# Threshold shift per decade of tunnelling time

## Problem

A floating-gate cell is programmed or erased by Fowler-Nordheim tunnelling while all terminal potentials are held constant. Let $a=C_{CG}/C_T$ be the ratio of the control-gate capacitance to the total capacitance of the floating gate, $t_{ox}$ the tunnel-oxide thickness, $E$ the magnitude of the instantaneous oxide field and $B$ the exponential Fowler-Nordheim parameter.

- **(a)** Relate a change of threshold voltage to a change of oxide field. [4 marks]
- **(b)** Set up the rate equation for the field. [3 marks]
- **(c)** Solve it for an arbitrary initial field. [4 marks]
- **(d)** Show that, once the initial condition is forgotten,
$$\left|\frac{dV_T}{d\log_{10}t}\right|=\frac{\ln 10\;t_{ox}E^2}{aB}.$$
[4 marks]
- **(e)** Find the shift over a full decade of time, across which $E$ changes. [3 marks]
- **(f)** Evaluate the results for a single-poly embedded cell. [4 marks]

## Premises and conventions

1. The floating gate is an equipotential at $V_{FG}$ with net charge $Q$. It couples to terminal $i$, at potential $V_i$, through a capacitance $C_i$ that depends neither on bias nor on time. The control gate is one of these terminals, and $C_T=\sum_i C_i$.
2. From $t=0$ on, all $V_i$ are constant. Charge passes through one tunnel oxide of area $S$, which separates the floating gate from an injecting electrode at potential $V_{inj}$.
3. The tunnel oxide is plane and holds no charge, so its field is uniform. The voltage across it is $V_{FG}-V_{inj}-\varphi$, where the constant $\varphi$ collects the work-function difference and the band bending.
4. The current density has the magnitude $J=AE^2e^{-B/E}$ with constant positive $A$ and $B$. No other current reaches the floating gate.
5. The threshold voltage $V_T$ is the control-gate potential at which $V_{FG}$ reaches a fixed value $V^*$ during reading. The other terminals then stand at fixed read potentials $V_i^{r}$, and the capacitances are those of premise 1.

The direction of tunnelling is marked by $s$. For $s=+1$ the floating gate is positive relative to the injecting electrode, after allowance for $\varphi$, and electrons enter it (programming). For $s=-1$ the polarity is reversed and electrons leave it (erasing). With this sign,
$$E=\frac{s\,(V_{FG}-V_{inj}-\varphi)}{t_{ox}}>0. \tag{1}$$

## Solution

### (a) Threshold voltage and oxide field

The charge on the floating gate is the sum of the charges on its capacitors:
$$Q=\sum_i C_i\,(V_{FG}-V_i).$$
Solving for the potential gives
$$V_{FG}=\frac{1}{C_T}\sum_i C_iV_i+\frac{Q}{C_T}. \tag{2}$$

Apply (2) to the read condition. The control gate is then at $V_T$ and the floating gate at $V^*$, so
$$V^*=aV_T+\frac{1}{C_T}\sum_{i\neq CG}C_iV_i^{r}+\frac{Q}{C_T}.$$
Here $V^*$ and the sum are constants. Taking differentials and using $aC_T=C_{CG}$,
$$dV_T=-\frac{dQ}{aC_T}=-\frac{dQ}{C_{CG}}. \tag{3}$$
Negative charge added to the floating gate therefore raises the threshold voltage.

Now apply (2) to the tunnelling pulse. The terminal potentials are constant, so $dV_{FG}=dQ/C_T$. Since $V_{inj}$ and $\varphi$ are constant too, (1) gives
$$dE=\frac{s\,dQ}{C_T\,t_{ox}}. \tag{4}$$

Because $s^2=1$, (4) can be written as $dQ=s\,C_Tt_{ox}\,dE$. Inserting this in (3) yields
$$dV_T=-s\,\frac{t_{ox}}{a}\,dE. \tag{5}$$

The factor $1/a$ arises because the charge changes the floating-gate potential by $dQ/C_T$, whereas the control gate must make up for the same charge through $C_{CG}$ alone.

### (b) Rate equation

For $s=+1$ electrons enter the floating gate and $Q$ falls at the rate $SJ$. For $s=-1$ electrons leave and $Q$ rises at the rate $SJ$. Both cases are contained in
$$\frac{dQ}{dt}=-s\,S\,A\,E^2e^{-B/E}. \tag{6}$$

Dividing (4) by $dt$ and inserting (6),
$$\frac{dE}{dt}=-\frac{SA}{C_Tt_{ox}}\,E^2e^{-B/E}. \tag{7}$$
The sign $s$ has dropped out. In both directions the transferred charge lowers the field that drives it.

### (c) Solution for an arbitrary initial field

Let $E(0)=E_0$, and define the dimensionless variable $u=B/E$ with $u_0=B/E_0$. By the chain rule and (7),
$$\frac{du}{dt}=-\frac{B}{E^2}\frac{dE}{dt}=\frac{ABS}{C_Tt_{ox}}\,e^{-u}.$$
The factor $E^2$ of the current law has cancelled. With the time constant
$$\tau=\frac{C_Tt_{ox}}{ABS} \tag{8}$$
the equation separates into $e^u\,du=dt/\tau$. Integration from $0$ to $t$ gives
$$e^{u}-e^{u_0}=\frac{t}{\tau}.$$

Define a second time,
$$t_0=\tau\,e^{B/E_0}. \tag{9}$$
Then $e^u=(t+t_0)/\tau$, and
$$E(t)=\frac{B}{\ln\!\left[(t+t_0)/\tau\right]}. \tag{10}$$

At $t=0$ the logarithm equals $B/E_0$, so the initial condition is met. For $t>0$ the logarithm is larger than $B/E_0$. The field thus stays positive and below $E_0$, and the direction $s$ does not change during the pulse.

Integrating (5) from the start of the pulse gives the accumulated threshold shift:
$$V_T(t)-V_T(0)=s\,\frac{t_{ox}}{a}\,\bigl[E_0-E(t)\bigr]. \tag{11}$$

### (d) Slope per decade

From $u=\ln[(t+t_0)/\tau]$,
$$\frac{du}{d\ln t}=t\,\frac{du}{dt}=\frac{t}{t+t_0}.$$
Since $E=B/u$, its differential is $dE=-(B/u^2)\,du=-(E^2/B)\,du$. Hence
$$\frac{dE}{d\ln t}=-\frac{E^2}{B}\,\frac{t}{t+t_0}.$$

Equation (5) converts this into a threshold slope. Because $\ln t=\ln 10\,\log_{10}t$, a derivative with respect to $\log_{10}t$ is $\ln 10$ times the derivative with respect to $\ln t$:
$$\frac{dV_T}{d\log_{10}t}=s\,\frac{\ln 10\;t_{ox}E^2}{aB}\;\frac{t}{t+t_0}. \tag{12}$$

Equation (12) holds at every $t>0$ under the premises. The initial condition enters in two places, the last factor and the value of $E$, and in both through $t_0$.

**When the initial condition is forgotten.** Take two cells that differ in their initial charge and therefore have different times $t_0$ and $t_0'$. Their values of $u$ differ by
$$u'-u=\ln\frac{t+t_0'}{t+t_0},$$
which tends to zero as $t$ grows. The two fields then approach each other, and so do the two threshold voltages. The condition for this is that $t$ be large compared with both $t_0$ and $t_0'$.

In the same regime the last factor of (12) tends to one. Its shortfall is
$$1-\frac{t}{t+t_0}=\frac{t_0}{t+t_0}. \tag{13}$$
For $t\gg t_0$ the slope therefore becomes
$$\boxed{\;\frac{dV_T}{d\log_{10}t}=s\,\frac{\ln 10\;t_{ox}E^2}{aB}\;} \tag{14}$$
with $\ln 10=$ 2.303. The threshold voltage rises in programming and falls in erasing, and the magnitude is the stated result.

**Dependence on time.** For $t\gg t_0$ the field (10) approaches $B/\ln(t/\tau)$. Inserting this in (14) gives
$$\left|\frac{dV_T}{d\log_{10}t}\right|=\frac{\ln 10\;t_{ox}B}{a\,\ln^2(t/\tau)}. \tag{15}$$
The slope falls as time passes, so a plot of $V_T$ against $\log_{10}t$ is curved, and (14) is its local tangent. 

**Check of units.** The quotient $E/B$ is dimensionless and $t_{ox}E$ is a voltage, so the right-hand side of (14) is a voltage per decade.

### (e) Shift over a full decade

Let $E_1$ and $E_2$ be the fields at $t_1$ and $t_2=10\,t_1$, with $u_1=B/E_1$ and $u_2=B/E_2$. Equation (11), applied at both times, gives
$$|V_T(t_2)-V_T(t_1)|=\frac{t_{ox}}{a}(E_1-E_2).$$
The difference of the fields is
$$E_1-E_2=B\,\frac{u_2-u_1}{u_1u_2}=\frac{E_1E_2}{B}\,(u_2-u_1),\qquad u_2-u_1=\ln\frac{10\,t_1+t_0}{t_1+t_0}.$$
For $t_1\gg t_0$ the last logarithm tends to $\ln 10$, so
$$|V_T(10\,t_1)-V_T(t_1)|=\frac{\ln 10\;t_{ox}E_1E_2}{aB}. \tag{16}$$

This is (14) with $E^2$ replaced by the product of the fields at the two ends of the decade. Since $E_2<E_1$, the finite shift lies between the tangent slope at the end of the decade and the tangent slope at its beginning.

### (f) Numerical illustration

A single-poly embedded cell has $a=$ 0.9 and $t_{ox}=$ 7 nm. It is programmed ($s=+1$) with 10 V on the control gate. The other terminals are grounded, and the model takes $\varphi=0$ and $Q(0)=0$. The slope is wanted at $t=$ 0.001 s.

The remaining parameters are assumed values of a model cell:

- $B=$ 25 V/nm and $A=$ 10⁻⁶ A/V²
- $C_T=$ 10⁻¹⁴ F and $S=$ 10⁵ nm²

**Initial field.** With $Q(0)=0$, (2) gives $V_{FG}=aV_{CG}$, so (1) yields
$$E_0=\frac{aV_{CG}}{t_{ox}},$$
which is 1.29 V/nm.

**Time scales.** Equation (8) gives $\tau=$ 2.80 × 10⁻¹⁴ s, and (9) gives $t_0=$ 7.79 × 10⁻⁶ s. By (13), the shortfall of the slope factor at the chosen time is 0.77 %. 

**Field and slope.** Equation (10) gives $E=$ 1.03 V/nm at the chosen time. From (14),
$$\frac{dV_T}{d\log_{10}t}=\frac{\ln 10\;t_{ox}E^2}{aB},$$
which is **0.758 V per decade**. The form (12), which keeps the initial condition, gives 0.752 V per decade.

The slope (12) first rises with time, passes through a maximum and merges with (14) well beyond $t_0$, where both fall slowly. The two expressions are plotted against the tunnelling time, each with the instantaneous field from (10), and the vertical line marks $t_0$. The cell starts with $Q(0)=0$ and is held at $V_{CG}=$ 10 V, with $a=$ 0.9, $t_{ox}=$ 7 nm and the assumed parameters listed above.

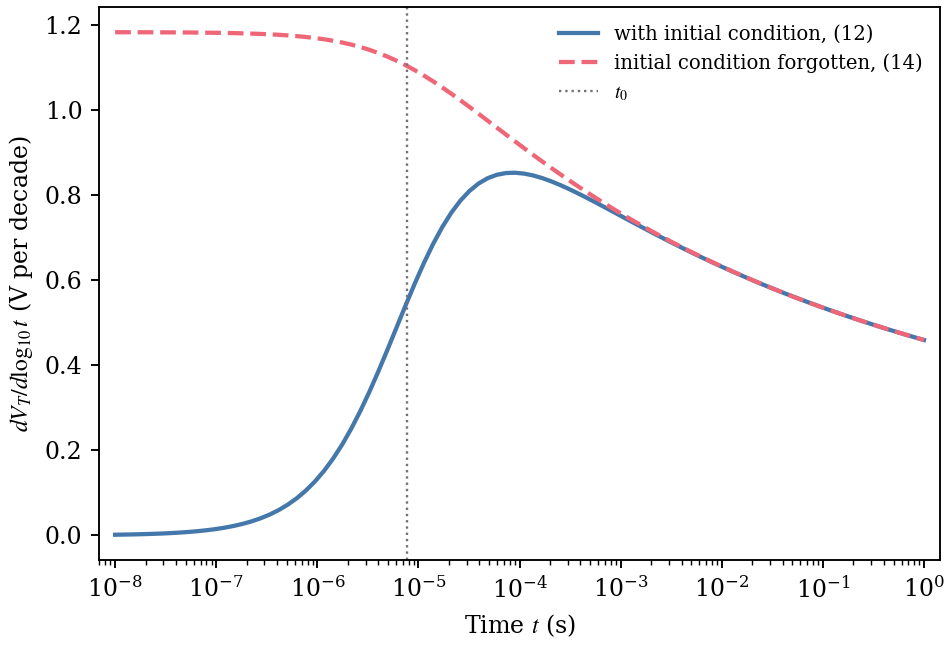

**Shift so far and in the next decade.** By (11), the threshold voltage has risen by 2.00 V since the start of the pulse. At ten times the chosen time the field is 0.940 V/nm, and the rise during that decade is 0.690 V. This lies between the tangent slopes of 0.633 V and 0.758 V per decade at the two ends, as part (e) requires.

**Loss of memory.** Let a second, otherwise equal cell start with a threshold voltage 1 V higher. By (5) its initial field is lower by $a/t_{ox}$ times this difference and equals 1.16 V/nm. Equations (9) and (10), evaluated with this initial field, give its field at the chosen time. The threshold difference between the two cells has then shrunk to 0.0189 V.

These voltages belong to the model cell with the assumed parameters.